\section*{Time-reversal selection rule for linear response functions}

For a time-even reference state, the time parities of two Hermitian operators decide whether their linear response function is even or odd in frequency, and whether it is real or imaginary off resonance. We derive this rule from the premises below.

\subsection*{Conventions and premises}

We use SI units, with $e>0$ the elementary charge and $\tau$ the time. A star denotes complex conjugation without transposition. The time-reversal operator $K$ is antiunitary:
\begin{equation}
K\lambda|\phi\rangle=\lambda^*K|\phi\rangle,\qquad
\langle K\phi|K\psi\rangle=\langle\phi|\psi\rangle^* .
\label{eq:anti}
\end{equation}
An operator $X$ has time parity $t_X=\pm1$ (time-even or time-odd) if $KXK^{-1}=t_XX$. The parity of a product is the product of the parities. Applying Eq.~\eqref{eq:anti} to $\phi$ and $X\psi$ gives
\begin{equation}
\langle\phi|X|\psi\rangle^*=t_X\,\langle K\phi|X|K\psi\rangle .
\label{eq:key}
\end{equation}

For a Dirac spinor in the standard representation we take
\begin{equation}
K=-i\begin{pmatrix}\sigma_y&0\\0&\sigma_y\end{pmatrix}K_0 ,
\end{equation}
where $K_0$ is complex conjugation in the position representation. For a two-component spinor, $K=-i\sigma_yK_0$. The matrix $-i\sigma_y$ is real and squares to $-1$, so $K^2=-1$ for one electron. For $N$ electrons $K$ acts on each of them, and $K^2=(-1)^N$.

Because $\sigma_y\sigma_k^*\sigma_y=-\sigma_k$, the spin and the Dirac matrices $\boldsymbol{\alpha}$ are time-odd, while $\beta$ is time-even. Position is time-even; momentum and orbital angular momentum are time-odd. Hence the Dirac operator $c\,\boldsymbol{\alpha}\cdot\mathbf{p}+\beta m_ec^2+V(\mathbf{r})$ with a real scalar potential is time-even, as are the Coulomb repulsion and the electric dipole $-e\mathbf{r}$. The magnetic dipole $-(ec/2)\,\mathbf{r}\times\boldsymbol{\alpha}$ is time-odd.

The derivation uses four premises.
\begin{enumerate}
\item The state space is spanned by the $N$-electron determinants built from a finite set of spinors whose span $K$ maps onto itself. All operators are projected onto this space. The projector commutes with $K$, so parities are preserved.
\item The unperturbed Hamiltonian $H_0$ is Hermitian and time-even.
\item The reference state $|0\rangle$ is a nondegenerate eigenstate of $H_0$ with energy $E_0$.
\item The operators $A$ and $B$ are Hermitian and time-independent, with parities $t_A$ and $t_B$.
\end{enumerate}

By premise 2, $K|0\rangle$ is an eigenstate with energy $E_0$, so premise 3 requires $K|0\rangle=e^{i\varphi}|0\rangle$. Replacing $|0\rangle$ by $e^{i\varphi/2}|0\rangle$ removes the phase and makes the reference state time-even:
\begin{equation}
K|0\rangle=|0\rangle .
\label{eq:ref}
\end{equation}
It follows that $K^2|0\rangle=|0\rangle$, so the premises require $N$ to be even.

\subsection*{Step 1: the response function}

We switch on a perturbation from the remote past,
\begin{equation}
H=H_0+Bf(\tau),\qquad
f(\tau)=f_\omega e^{-iz\tau}+f_\omega^*e^{iz^*\tau},\qquad z=\omega+i\eta,
\end{equation}
with $\omega$ real and $\eta>0$. Let $|n\rangle$ be orthonormal eigenstates of $H_0$, with $\Delta_n=E_n-E_0$ and $B_{n0}=\langle n|B|0\rangle$. Insert the state $e^{-iE_0\tau/\hbar}\,(|0\rangle+\sum_nd_n|n\rangle)$ into the Schr\"odinger equation. To first order in $f$,
\begin{equation}
i\hbar\,\dot d_n=\Delta_nd_n+B_{n0}f(\tau).
\end{equation}
The solution that vanishes as $\tau\to-\infty$ is
\begin{equation}
d_n=B_{n0}\left[\frac{f_\omega e^{-iz\tau}}{\hbar z-\Delta_n}
-\frac{f_\omega^*e^{iz^*\tau}}{\hbar z^*+\Delta_n}\right].
\end{equation}
The first-order change in the expectation value of $A$ is $\delta\langle A\rangle=\sum_n(A_{0n}d_n+\mathrm{c.c.})$. The term $n=0$ drops out, because $A_{00}$ is real and $d_0$ is imaginary. Collecting the coefficient of $f_\omega e^{-iz\tau}$ defines the response function:
\begin{equation}
\delta\langle A\rangle=\langle\langle A;B\rangle\rangle_z\,f_\omega e^{-iz\tau}+\mathrm{c.c.},
\label{eq:def}
\end{equation}
\begin{equation}
\langle\langle A;B\rangle\rangle_z=\sum_{n\ne0}\left[\frac{A_{0n}B_{n0}}{\hbar z-\Delta_n}
-\frac{B_{0n}A_{n0}}{\hbar z+\Delta_n}\right].
\end{equation}
This finite sum extends the definition to every complex $z$ away from its poles.

The other levels may be degenerate, so we group the states by level. Let $P_k$ project onto the level with energy $E_0+\Delta_k$, where $\Delta_k\ne0$, and define the weight $S_k=\langle0|AP_kB|0\rangle$. Since $A$, $B$ and $P_k$ are Hermitian, $\langle0|BP_kA|0\rangle=S_k^*$, and
\begin{equation}
\langle\langle A;B\rangle\rangle_z=\sum_k\left[\frac{S_k}{\hbar z-\Delta_k}
-\frac{S_k^*}{\hbar z+\Delta_k}\right].
\label{eq:spec}
\end{equation}

\subsection*{Step 2: time reversal of the weights}

Because $K$ commutes with $H_0$ and is antiunitary, it maps an orthonormal basis of a level onto another orthonormal basis of the same level. Both bases give the same projector, so $KP_kK^{-1}=P_k$. The product $AP_kB$ therefore has parity $t_At_B$. Equation~\eqref{eq:key} with $\phi=\psi=|0\rangle$, together with Eq.~\eqref{eq:ref}, yields
\begin{equation}
S_k^*=t_At_B\,S_k .
\label{eq:weight}
\end{equation}
Each weight is real for equal parities and imaginary for mixed parities.

\subsection*{Step 3: the selection rule}

In Eq.~\eqref{eq:spec}, replacing $z$ by $-z$ has the same effect as interchanging $S_k$ and $S_k^*$, and so does interchanging $A$ and $B$. By Eq.~\eqref{eq:weight}, this interchange multiplies every term by $t_At_B$:
\begin{equation}
\langle\langle A;B\rangle\rangle_{-z}=\langle\langle B;A\rangle\rangle_z
=t_At_B\,\langle\langle A;B\rangle\rangle_z .
\label{eq:rule}
\end{equation}

A real frequency is off resonance if $\hbar|\omega|\ne|\Delta_k|$ for every $k$. There we can set $\eta=0$, and Eq.~\eqref{eq:rule} holds with $z=\omega$. Bringing the two terms of Eq.~\eqref{eq:spec} to a common denominator gives
\begin{equation}
\langle\langle A;B\rangle\rangle_\omega=-\sum_k\frac{2\Delta_k\,S_k}{\Delta_k^2-\hbar^2\omega^2}
\qquad(t_At_B=+1,\ S_k\ \text{real}),
\label{eq:even}
\end{equation}
\begin{equation}
\langle\langle A;B\rangle\rangle_\omega=-\sum_k\frac{2\hbar\omega\,S_k}{\Delta_k^2-\hbar^2\omega^2}
\qquad(t_At_B=-1,\ S_k\ \text{imaginary}).
\label{eq:odd}
\end{equation}
Under premises 1--4 and off resonance, \emph{equal-parity response is real and even in $\omega$, and mixed-parity response is imaginary and odd in $\omega$}. The point $\omega=0$ is off resonance because no $\Delta_k$ is zero, so mixed-parity response vanishes there.

For a drive $f=f_0\cos\omega\tau$, Eq.~\eqref{eq:def} becomes
\begin{equation}
\delta\langle A\rangle=f_0\left[\mathrm{Re}\,\langle\langle A;B\rangle\rangle_\omega\cos\omega\tau
+\mathrm{Im}\,\langle\langle A;B\rangle\rangle_\omega\sin\omega\tau\right].
\end{equation}
Equal-parity response thus follows $\cos\omega\tau$, and mixed-parity response follows $\sin\omega\tau$. In particular, a static magnetic field induces no electric dipole in first order, whatever the spatial symmetry of $H_0$. The response between two components of the magnetic dipole has equal parities, so it forms a real symmetric tensor whose static value is allowed to be nonzero.

\subsection*{Step 4: Kramers form of one-electron matrices}

For a normalised spinor $|p\rangle$, define its Kramers partner $|\bar p\rangle=K|p\rangle$. Then $K|\bar p\rangle=-|p\rangle$, and Eq.~\eqref{eq:anti} gives
\begin{equation}
\langle p|\bar p\rangle=\langle Kp|K\bar p\rangle^*=-\langle\bar p|p\rangle^*=-\langle p|\bar p\rangle=0 .
\end{equation}
By Eq.~\eqref{eq:anti}, $K$ also maps the orthogonal complement of this pair onto itself. Repeating the construction in the complement produces an orthonormal basis of Kramers pairs.

For a Hermitian one-electron operator $X$, write $a_{pq}=\langle p|X|q\rangle$ and $b_{pq}=\langle p|X|\bar q\rangle$. Equation~\eqref{eq:key} gives
\begin{equation}
a_{pq}^*=t_X\langle\bar p|X|\bar q\rangle,\qquad
b_{pq}^*=-t_X\langle\bar p|X|q\rangle .
\end{equation}
With the unbarred spinors listed first, the matrix of $X$ is therefore
\begin{equation}
\mathbf{X}=\begin{pmatrix}a&b\\-t_Xb^*&t_Xa^*\end{pmatrix},
\qquad a^\dagger=a,\qquad b^{\mathrm T}=-t_Xb ,
\label{eq:kramers}
\end{equation}
where the last two conditions express Hermiticity.

Now let $H_0$, $A$ and $B$ be sums of one-electron operators, and let $|0\rangle$ be a determinant of completely filled Kramers pairs of eigenspinors. The excited states that $A$ and $B$ reach from $|0\rangle$ are then single excitations. The four excitations from a filled pair $(v,\bar v)$ to an empty pair $(u,\bar u)$ have the same energy. By Eq.~\eqref{eq:kramers}, their contribution to the weight of that level is
\begin{equation}
\sum_{x=v,\bar v}\;\sum_{y=u,\bar u}A_{xy}B_{xy}^*=w+t_At_B\,w^*,\qquad
w=a^A_{vu}\,(a^B_{vu})^*+b^A_{vu}\,(b^B_{vu})^* .
\label{eq:pair}
\end{equation}
Equation~\eqref{eq:weight} thus holds separately for each combination of a filled and an empty pair.

\subsection*{Illustration: static magnetisability of the $J=0$ Pb atom}

We model the $6p^2$ shell of the Pb atom by two independent electrons in two-component $p$ spinors. The spinors share one radial function with mean square radius $\langle r^2\rangle$, and the model contains no other electrons. With $\mathbf{l}$ and $\mathbf{s}$ in units of $\hbar$, a spin $g$ factor of 2 and a field $\mathcal{B}$ along the $z$ axis, the model Hamiltonian is
\begin{equation}
H=\zeta\sum\mathbf{l}\cdot\mathbf{s}-\mu_z\mathcal{B}
+\frac{e^2\mathcal{B}^2}{8m_e}\sum(x^2+y^2),\qquad
\mu_z=-\mu_B\sum(l_z+2s_z).
\end{equation}
The sums run over both electrons, $\zeta>0$ is the spin--orbit constant, and $\mu_B=e\hbar/2m_e$.

The operator $\mathbf{l}\cdot\mathbf{s}$ equals $-1$ for $j=1/2$ and $1/2$ for $j=3/2$. The lowest state is therefore the filled $j=1/2$ pair, which is nondegenerate and has $J=0$, so the premises hold. Its single excitations have the energy $\Delta=3\zeta/2$. In the basis $|m_l,m_s\rangle$ with Condon--Shortley phases, the filled and empty spinors with $j_z=1/2$ are
\begin{equation}
|v\rangle=\sqrt{\tfrac23}\,|1,\downarrow\rangle-\sqrt{\tfrac13}\,|0,\uparrow\rangle,\qquad
|u\rangle=\sqrt{\tfrac13}\,|1,\downarrow\rangle+\sqrt{\tfrac23}\,|0,\uparrow\rangle .
\end{equation}
The operator $l_z+2s_z$ gives 0 on $|1,\downarrow\rangle$ and 1 on $|0,\uparrow\rangle$, so $a^{\mu}_{vu}=\sqrt2\,\mu_B/3$. It conserves $j_z$, so $b^{\mu}_{vu}=0$ and the pair with $j_z=\pm3/2$ does not contribute. Equation~\eqref{eq:pair} gives the weight $4\mu_B^2/9$, and Eq.~\eqref{eq:even} gives
\begin{equation}
\langle\langle\mu_z;\mu_z\rangle\rangle_\omega=-\frac89\,\frac{\mu_B^2\,\Delta}{\Delta^2-\hbar^2\omega^2}.
\label{eq:mm}
\end{equation}

The same excitation carries a mixed-parity response. The operator $C=\sum(\mathbf{l}\times\mathbf{s})_z$ is Hermitian and time-even, and it conserves $j_z$. From $(\mathbf{l}\times\mathbf{s})_z=i[\mathbf{l}\cdot\mathbf{s},\,l_z+2s_z]$ we obtain $a^C_{vu}=i/\sqrt2$. The weight for $A=C$ and $B=\mu_z$ is then $2i\mu_B/3$, and Eq.~\eqref{eq:odd} gives
\begin{equation}
\langle\langle C;\mu_z\rangle\rangle_\omega=-\frac{4i}{3}\,\frac{\mu_B\,\hbar\omega}{\Delta^2-\hbar^2\omega^2}.
\end{equation}
A static field therefore changes $\langle\mu_z\rangle$ in first order but leaves $\langle C\rangle$ unchanged, although both operators connect $|0\rangle$ to the same level.

The figure compares the equal-parity response $\langle\langle\mu_z;\mu_z\rangle\rangle_\omega$ with the imaginary part of the mixed-parity response $\langle\langle C;\mu_z\rangle\rangle_\omega$ for $\hbar|\omega|<\Delta$, in units of $\mu_B^2/\Delta$ and $\mu_B/\Delta$ respectively, so that neither curve depends on $\zeta$. The first is even in $\omega$ and has the static value $-8/9$, whereas the second is odd and passes through zero at $\omega=0$. Both grow in magnitude towards the same resonances at $\hbar\omega=\pm\Delta$.

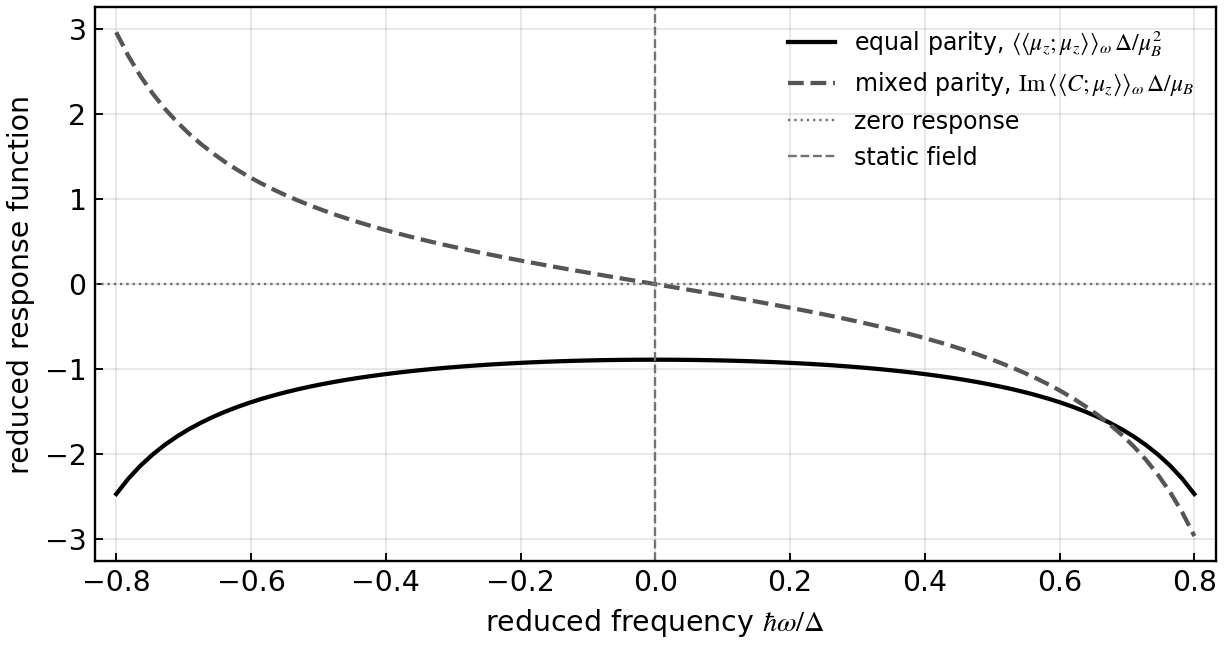

The magnetisability $\xi$ is the derivative of the total moment $\langle-\partial H/\partial\mathcal{B}\rangle$ with respect to $\mathcal{B}$ at zero field. With $B=\mu_z$ and $f=-\mathcal{B}$,
\begin{equation}
\xi=-\langle\langle\mu_z;\mu_z\rangle\rangle_0-\frac{e^2}{4m_e}\Big\langle\sum(x^2+y^2)\Big\rangle .
\end{equation}
Each filled spinor has the isotropic angular density $\tfrac23|Y_{11}|^2+\tfrac13|Y_{10}|^2=1/4\pi$, so each electron contributes $\tfrac23\langle r^2\rangle$ to the expectation value. Using Eq.~\eqref{eq:mm} with $\Delta=3\zeta/2$,
\begin{equation}
\xi=\frac{16\,\mu_B^2}{27\,\zeta}-\frac{e^2\langle r^2\rangle}{3m_e}.
\end{equation}
The two terms cancel at $\zeta_c=4\hbar^2/(9m_e\langle r^2\rangle)$.

We take the assumed parameters $\zeta=1$~eV and $\langle r^2\rangle=3$~\AA$^2$, so the following values are those of the model shell. The excitation energy is $\Delta=1.50$~eV. In the atomic unit $e^2a_0^2/m_e$, with $a_0$ the Bohr radius, the response term is $4.03$ and the diamagnetic term is $-3.57$. Their sum is
\begin{equation}
\xi=0.46\;\frac{e^2a_0^2}{m_e}=3.6 \times 10^{-29}\ \mathrm{J\,T^{-2}} .
\end{equation}
The assumed $\zeta$ lies below $\zeta_c=1.13$~eV, so the equal-parity response outweighs the diamagnetic term and the model shell is paramagnetic.